# Initial pore spacing from spinodal porogen separation

**Model.** Polystyrene porogen in a polyarylene resin, composition varying along $x$ on a ring of length $L$. Let $c=c_0+u$ be the porogen volume fraction. With $G=|g''(c_0)|$, $g''(c_0)<0$ and $B>0$, take

$$F=\int_0^L\left[-\tfrac{G}{2}u^2+\tfrac{B}{4}u^4+K(u')^2\right]dx$$

per unit area. The constant term of $g$ only shifts $F$ and is omitted; the linear term vanishes because $\int u\,dx=0$. With constant mobility $M$,

$$\partial_t u=M\,\partial_x^2\mu,\qquad \mu=-Gu+Bu^3-2Ku''.$$

**General statement.** For small $u\propto\cos qx$ the amplitude grows at the rate

$$R(q)=Mq^2(G-2Kq^2)=R_m\left[1-\left(1-\frac{q^2}{q_m^2}\right)^2\right],$$

$$q_m^2=\frac{G}{4K},\qquad \lambda_m=\frac{2\pi}{q_m}=4\pi\sqrt{\frac{K}{G}},\qquad R_m=\frac{MG^2}{8K}.$$

The square vanishes at $q=q_m$, so $R_m$ is the maximum.

**Three modes.** Choose $L=2\lambda_m$ and keep

$$u=\sum_{n=1}^{3}A_n\cos\frac{nq_mx}{2}.$$

Then $q_n^2/q_m^2=n^2/4$, and $R_n/R_m=7/16,\ 1,\ -9/16$.

Assumed parameters: $G=$ 2 × 10⁶ J/m³, $K=$ 10⁻¹² J/m, $M=$ 5 × 10⁻²⁵ m⁵/(J s).

| $n$ | wavelength (nm) | $R_n$ (1/s) |
|---|---|---|
| 1 | 17.8 | 0.109 |
| 2 | 8.89 | 0.250 |
| 3 | 5.92 | −0.141 |

**Comparison.** Mode 2 has the wavelength and rate of the general maximum. In the linear stage $A_2/A_1$ grows as $e^{9R_mt/16}$. If each porogen peak leaves one pore and the film keeps its dimensions, the initial pore spacing is $\lambda_m$.

The growth rate peaks at $q=q_m$, where mode 2 sits; mode 1 grows more slowly, and mode 3 lies beyond the zero crossing and decays. Plotted is $R(q)/R_m$ against $q/q_m$ for small amplitudes, with the three modes of the ring $L=2\lambda_m$ as points; in these scaled variables the curve is the same for all $G$, $K$ and $M$.

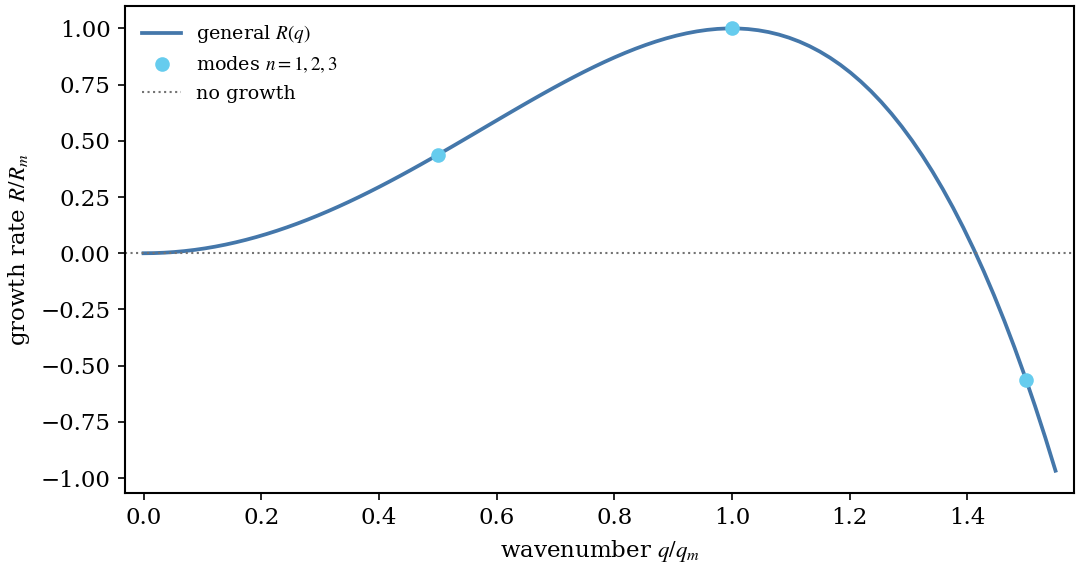

**Saturation.** Project $\mu$ on mode 2 with $A_1=A_3=0$:

$$-\tfrac{G}{2}A_2+\tfrac{3B}{4}A_2^3=0\quad\Rightarrow\quad A_2^2=\frac{2G}{3B}.$$

**Coarsening.** Add small $A_1,A_3$ to this state. The term $3Bu^2=G(1+\cos 2q_mx)$ couples them:

$$\frac{d}{dt}\begin{pmatrix}A_1\\A_3\end{pmatrix}=-R_m\begin{pmatrix}1/16&1/4\\9/4&81/16\end{pmatrix}\begin{pmatrix}A_1\\A_3\end{pmatrix}.$$

The determinant is negative, so one combination grows. Its rate is

$$R_c=\frac{R_m}{2}\left(\sqrt{\tau^2+4\delta}-\tau\right),$$

$$\tau=\frac1{16}+\frac{81}{16},\qquad \delta=\frac14\cdot\frac94-\frac1{16}\cdot\frac{81}{16}.$$

Hence $R_c/R_m=$ 0.0476, independent of $G,K,M,B$. The growing combination has $A_3/A_1=-(1/4+4R_c/R_m)=$ −0.440. For $A_2>0$ the porogen peaks sit at $x=0$ and $x=L/2$; there the perturbation equals $+(A_1+A_3)$ and $-(A_1+A_3)$, which is nonzero. One peak grows while the other shrinks.

**Curing.** Model gelation as $M\to0$: every $dA_n/dt$ vanishes and the pattern freezes. The two times are

- pattern growth: $1/R_m=$ 4 s;
- onset of coarsening from the saturated state: $1/R_c=$ 84.1 s.

Gelation after mode 2 has grown and while $|A_1|,|A_3|\ll|A_2|$ retains the spacing $\lambda_m$.